# Two energies from striped Si(001)

**Student:** I have data for a nominally flat Si(001) surface with alternating 2×1 and 1×2 terraces. The values are made up for this exercise and rounded as readings would be.

| Quantity | Reading | Standard error |
|---|---:|---:|
| Mean terrace width without applied strain, $l_0$ | 40 nm | 2 nm |
| Applied strain difference, $e=\varepsilon_{xx}-\varepsilon_{yy}$ | 0.0080 percent | 0.0004 percent |
| Area asymmetry under that strain, $p$ | 0.38 | 0.02 |
| Mean terrace width under that strain, $l_1$ | 49 nm | 3 nm |

I want the surface-stress difference $F$ between the domains and the energy $C_1$ of a wall per unit length. Why isn't $l_0$ enough?

**Lecturer:** Let's fix the model first, then count unknowns. The terraces are straight stripes along $y$, and $x$ runs across them. Up and down steps alternate, so the surface has no net tilt. Domain A has the lower surface stress $\sigma_{xx}$, domain B the higher, and $F=\sigma_{xx}^B-\sigma_{xx}^A>0$. A period $2l$ contains an A stripe of width $l(1+p)$ and a B stripe of width $l(1-p)$. Thus $l$ is the mean stripe width, and $p$ is the area fraction of A minus that of B.

**Student:** My $p$ came from the two sets of half-order diffraction intensities, as their difference over their sum.

**Lecturer:** That is the same $p$ if each intensity is proportional to its domain's area, with the same factor for both. We take that as a premise. The other premises are a flat, isotropic, linearly elastic half-space, purely tangential forces at the walls, and domains that have reached their energy minimum. $C_1$ is the mean local energy per length of the two walls in a period.

## Why the elastic term is negative

**Student:** Elastic energy is positive. How can strain fields pay for walls?

**Lecturer:** The surface stress does work when the substrate yields. Where $\sigma_{xx}$ varies, the surface pushes on the substrate with a tangential force per area $f=d\sigma_{xx}/dx$. Take one Fourier component, $f_k\cos kx$, and let $z$ point into the solid. The Airy stress function

$$\phi=\frac{f_k}{k}\,z\,e^{-kz}\sin kx$$

satisfies the biharmonic equation. It gives $\sigma_{zz}=\partial_x^2\phi=0$ at $z=0$ and the traction $-\sigma_{xz}=\partial_x\partial_z\phi=f_k\cos kx$ there. In plane strain, with shear modulus $\mu$ and Poisson ratio $\nu$, the surface strain is

$$\varepsilon_{xx}=\frac{1-\nu}{2\mu}\,\partial_z^2\phi\Big|_{z=0}=-\frac{(1-\nu)f_k}{\mu}\sin kx .$$

Integration gives the displacement

$$u_x=\frac{f_k}{Mk}\cos kx,\qquad M=\frac{\mu}{1-\nu}.$$

The substrate stores $+\tfrac12\langle fu_x\rangle$ per area, while the surface stress releases $\langle fu_x\rangle$. The sum is

$$-\tfrac12\langle fu_x\rangle=-\frac{f_k^2}{4Mk}.$$

**Student:** So the stored energy is positive, but the total change is negative. Now you need the stripes' Fourier components.

**Lecturer:** Put the centre of an A stripe at $x=0$. The wave numbers are $k_n=n\pi/l$, and the stripe pattern has force amplitudes

$$f_n=2\,\frac{F}{l}\sin\!\left[\frac{n\pi(1+p)}2\right]e^{-k_na}.$$

The last factor defines the cutoff $a$: each wall's force is spread over a Lorentzian profile of half-width $a$. Without it, the sum over $n$ would diverge.

**Student:** Then the energy per area is a sum over $n$. Does it close?

**Lecturer:** It does. With $q=e^{-2\pi a/l}$ and $\theta=\pi p/2$,

$$E_{\rm el}=-\frac{F^2}{\pi Ml}\sum_{n=1}^{\infty}\frac{q^n}{n}\sin^2\!\left[\frac{n\pi(1+p)}2\right].$$

Write $\sin^2$ as half of one minus the cosine of the doubled angle, and use $\sum q^n/n=-\ln(1-q)$ with its complex counterpart. The result is

$$E_{\rm el}=-\frac{C_2}{2l}\ln\!\left[1+\frac{\cos^2\theta}{\sinh^2(\pi a/l)}\right],\qquad C_2=\frac{F^2}{2\pi M}=\frac{F^2(1-\nu)}{2\pi\mu}.$$

For $\pi a\ll l\cos\theta$ the logarithm becomes $2\ln[l\cos\theta/(\pi a)]$.

**Student:** There is one wall per length $l$, so I add $C_1/l$. For equal stripes, $p=0$:

$$E(l)=\frac{C_1-C_2\ln[l/(\pi a)]}{l}.$$

**Lecturer:** And its derivative is

$$\frac{dE}{dl}=\frac{C_2\ln[l/(\pi a)]-C_1-C_2}{l^2}.$$

It passes once from negative to positive, so the minimum is at

$$l_0=\pi a\,\exp\!\left(1+\frac{C_1}{C_2}\right),\qquad E(l_0)=-\frac{C_2}{l_0}.$$

The zero of energy is a single domain. The stripes lie below it, so they form spontaneously. This also answers your first question: for a given $a$, the width fixes the ratio $C_1/C_2$, and every pair with that ratio gives the same $l_0$.

## What the applied strain adds

**Student:** Then the strained sample has to supply the scale. But strain stores a lot of bulk energy. Doesn't that swamp the walls?

**Lecturer:** The bulk energy of the uniform strain doesn't depend on $l$ or $p$. Its cross term with the stripes' periodic displacement integrates to zero, because the uniform stress exerts no traction on the free surface. What remains is the work of the mean surface stress.

The two domains are related by a quarter turn, which exchanges $\sigma_{xx}$ and $\sigma_{yy}$. Hence the mean $\sigma_{xx}$ contains $-pF/2$, and the mean $\sigma_{yy}$ contains $+pF/2$. To first order in strain, the part of the energy per area that depends on $p$ is $-Fpe/2$. The total is

$$E(l,p)=\frac{C_1-C_2\ln[l\cos\theta/(\pi a)]}{l}-\frac{Fpe}{2}.$$

**Student:** Two variables now. I'd keep $l=l_0$ and vary only $p$.

**Lecturer:** That would forbid the walls from changing their number. Minimise over $l$ first, at fixed $p$. The previous calculation applies with $a$ replaced by $a/\cos\theta$:

$$l=\frac{l_0}{\cos\theta}.$$

Put this back, with $p=2\theta/\pi$:

$$E_{\min}(\theta)=-\frac{C_2}{l_0}\left(\cos\theta+s\,\theta\right),\qquad s=\frac{Fel_0}{\pi C_2}=\frac{2Mel_0}{F}.$$

Its derivative vanishes at $\sin\theta=s$. The second derivative there is $C_2\cos\theta/l_0>0$, so for $0<s<1$ this is a minimum.

**Student:** So $F$ follows without knowing $C_1$ or $a$:

$$F=\frac{2Mel_0}{\sin(\pi p/2)}.$$

**Lecturer:** Yes. The remaining parameters follow in order:

$$C_2=\frac{F^2}{2\pi M},\qquad C_1=rC_2,\qquad r=\ln\frac{l_0}{\pi a}-1.$$

## The inversion

**Student:** Silicon is cubic, not isotropic. Which modulus do I insert?

**Lecturer:** The isotropic half-space needs two constants, and we choose the Voigt average:

$$\mu=\frac{C_{11}-C_{12}+3C_{44}}5,\quad \kappa=\frac{C_{11}+2C_{12}}3,\quad \nu=\frac{3\kappa-2\mu}{2(3\kappa+\mu)}.$$

The compiled values (Oses 2018) are $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa. They give $\mu=$ 68.0 GPa, $\nu=$ 0.218 and $M=$ 87.0 GPa.

**Student:** The angle is $\theta=$ 0.597 rad, with $\sin\theta=$ 0.562. I get $F=$ 0.990 N/m and $C_2=$ 11.2 meV/nm.

**Lecturer:** For $C_1$ we need a cutoff. With an assumed $a=$ 0.4 nm, $r=$ 2.46 and $C_1=$ 27.6 meV/nm. These are parameters of the isotropic stripe model, inferred from the made-up readings.

**Student:** You dropped the hyperbolic sine. How do I know that didn't spoil the answer?

**Lecturer:** Put the inferred $C_1$ and $C_2$ into the unabridged energy at $p=0$,

$$E(l)=\frac{C_1-C_2\ln\coth(\pi a/l)}{l},$$

and minimise it numerically. The optimum lies 0.099 percent below $l_0$. That is less than a tenth of the reading's standard error.

## The unused reading

**Student:** We haven't touched $l_1$. Suppose the wall spacing froze before I applied the strain, and the walls could only shift sideways.

**Lecturer:** Then $l_1$ would equal $l_0$. The relaxed model predicts instead

$$l_1=\frac{l_0}{\cos\theta}=\ 48.4\ \text{nm}.$$

Its relative standard error, for independent errors $\delta l_0$ and $\delta p$, is

$$\frac{\delta l_1}{l_1}=\sqrt{\left(\frac{\delta l_0}{l_0}\right)^2+\left(\frac{\pi}{2}\tan\theta\,\delta p\right)^2},$$

which makes 2.63 nm. Your reading of 49 nm differs from the prediction by less than the combined standard error of 3.99 nm. From the frozen value it differs by 9 nm, more than twice that comparison's combined error of 3.61 nm. The readings favour the relaxed spacing.

**Student:** Favour, not prove. Can I get $F$ without deciding?

**Lecturer:** Yes, if the walls can shift sideways. Hold $l$ at its measured value $l_1$ and minimise over $p$ alone:

$$\frac{\pi C_2}{2l_1}\tan\theta=\frac{Fe}{2}\quad\Longrightarrow\quad F=\frac{2Mel_1}{\tan\theta}.$$

This gives 1.00 N/m. The ratio of this estimate to the first is $l_1\cos\theta/l_0$, so their agreement tests the same relation as the widths do. It isn't a further independent check.

## How the errors carry through

**Student:** Here is my real objection. The width depends exponentially on $C_1/C_2$. Surely a small error in the width ruins the energies.

**Lecturer:** Read the exponential backwards. From $r=\ln[l_0/(\pi a)]-1$ at fixed $a$,

$$\delta r=\frac{\delta l_0}{l_0}.$$

A relative width error of 5.0 percent changes $r$ by 0.050. The exponential amplifies errors when you predict a width from energies. The logarithm compresses them when you infer the ratio from a width.

**Student:** And $F$?

**Lecturer:** Take the logarithm of its formula and differentiate:

$$\frac{\delta F}{F}=\frac{\delta l_0}{l_0}+\frac{\delta e}{e}-\theta\cot\theta\,\frac{\delta p}{p}.$$

These are signed small changes. For independent errors, the variances add:

$$u_F^2=u_l^2+u_e^2+(\theta\cot\theta\,u_p)^2,$$

where each $u$ is a relative standard error. The three contributions are 5.0, 5.0 and 4.6 percent, and together they give $u_F=$ 8.4 percent. We treat $M$ as given, without an error of its own.

**Student:** $C_2$ is proportional to $F^2$, so its relative error is $2u_F$. For $C_1=rC_2$ I would add the relative errors of $r$ and $C_2$ in quadrature.

**Lecturer:** That counts $l_0$ as if it were two separate readings. It enters both factors, so collect its changes before squaring:

$$\frac{\delta C_1}{C_1}=\left(2+\frac1r\right)\frac{\delta l_0}{l_0}+2\frac{\delta e}{e}-2\theta\cot\theta\,\frac{\delta p}{p}.$$

Then

$$u_{C_1}^2=\left[\left(2+\frac1r\right)u_l\right]^2+(2u_e)^2+(2\theta\cot\theta\,u_p)^2.$$

| Parameter | Inferred value | Standard error from the readings |
|---|---:|---:|
| $F$ | 0.990 N/m | 0.084 N/m |
| $C_2$ | 11.2 meV/nm | 1.9 meV/nm |
| $C_1$, at the assumed $a$ | 27.6 meV/nm | 5.0 meV/nm |

**Student:** Now I take this table and predict $l_0$ again. From $\delta l_0/l_0=\delta(C_1/C_2)$, treating the two energies as independent, I find a width error of 61 percent. But I measured the width to 5.0 percent. Something has been lost.

**Lecturer:** The correlation has been lost. The signed changes give

$$\delta\!\left(\frac{C_1}{C_2}\right)=r\left(\frac{\delta C_1}{C_1}-\frac{\delta C_2}{C_2}\right)=\frac{\delta l_0}{l_0}.$$

The errors of $e$ and $p$ cancel, because they scale both energies by the same factor. The correlation coefficient follows from the same sensitivities:

$$\rho=\frac{2(2+1/r)u_l^2+4u_e^2+4(\theta\cot\theta\,u_p)^2}{u_{C_1}u_{C_2}}.$$

Its value is 0.996. Report it with the table, or report $F$ and $r$ together with their shared dependence on $l_0$.

**Student:** Then the assumed cutoff bothers me more. What if $a$ is twice as large?

**Lecturer:** $F$ and $C_2$ don't contain $a$, so they stay put. At fixed data, $C_1$ changes by

$$\Delta C_1=-C_2\ln2=-\,7.76\ \text{meV/nm}.$$

That is larger in magnitude than the standard error of $C_1$ in the table. The two terms in the numerator of the stripe energy compensate each other: the combination $C_1+C_2\ln(\pi a)=C_2(\ln l_0-1)$ is fixed by the data, with all lengths measured in one chosen unit. A wall energy therefore has a meaning only with its cutoff stated.

**Student:** Can the fit predict something that doesn't depend on that choice?

**Lecturer:** Increase $e$ until $s=1$. From $s=\sin\theta$ at your measured point, and $s\propto e$,

$$e_c=\frac{e}{\sin(\pi p/2)}.$$

For $e\ge e_c$, $E_{\min}(\theta)$ falls all the way to $\theta=\pi/2$, so the model ends in a single domain. As $e$ approaches $e_c$ from below, $l=l_0/\cos\theta$ diverges while $l\cos\theta$ stays at $l_0$, so the condition $\pi a\ll l\cos\theta$ keeps its form.

The mean terrace width $l$ is plotted here against the applied strain difference $e$, with $l_0=$ 40 nm and with $e_c$ fixed by your reading $p=$ 0.38 at $e=$ 0.0080 percent. The relaxed spacing leaves $l_0$ with zero slope and steepens as $e$ approaches $e_c$, while the frozen spacing stays level. Your reading $l_1$, which was not used for the curve, lies close to the relaxed spacing.

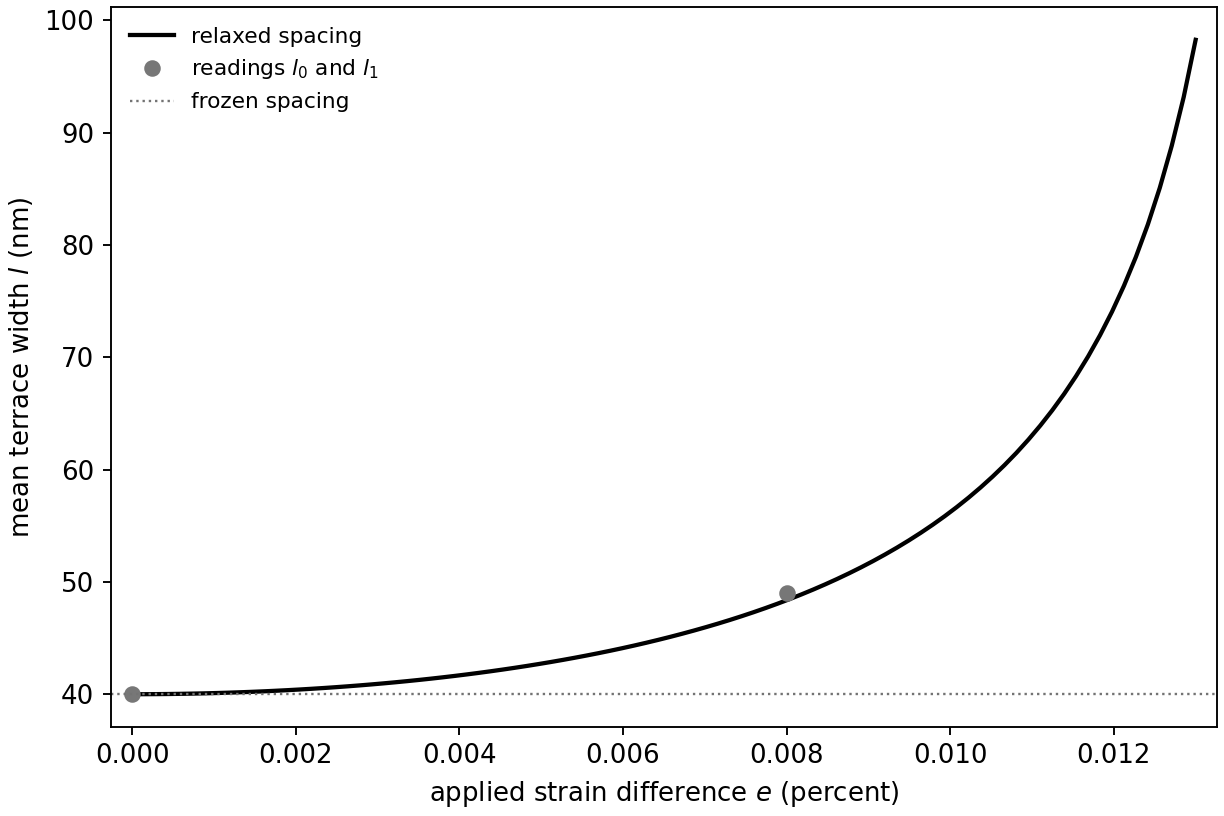

**Student:** The modulus, the width and the cutoff have all cancelled. I get $e_c=$ 0.0142 percent, with a relative standard error

$$u_{e_c}=\sqrt{u_e^2+(\theta\cot\theta\,u_p)^2},$$

or 6.8 percent.

**Lecturer:** And a strain series can test it: within this model, $\sin(\pi p/2)$ plotted against $e$ is a straight line through the origin with slope $1/e_c$. Together with $l_0$ and $M$, that slope returns $F=2Ml_0e_c$.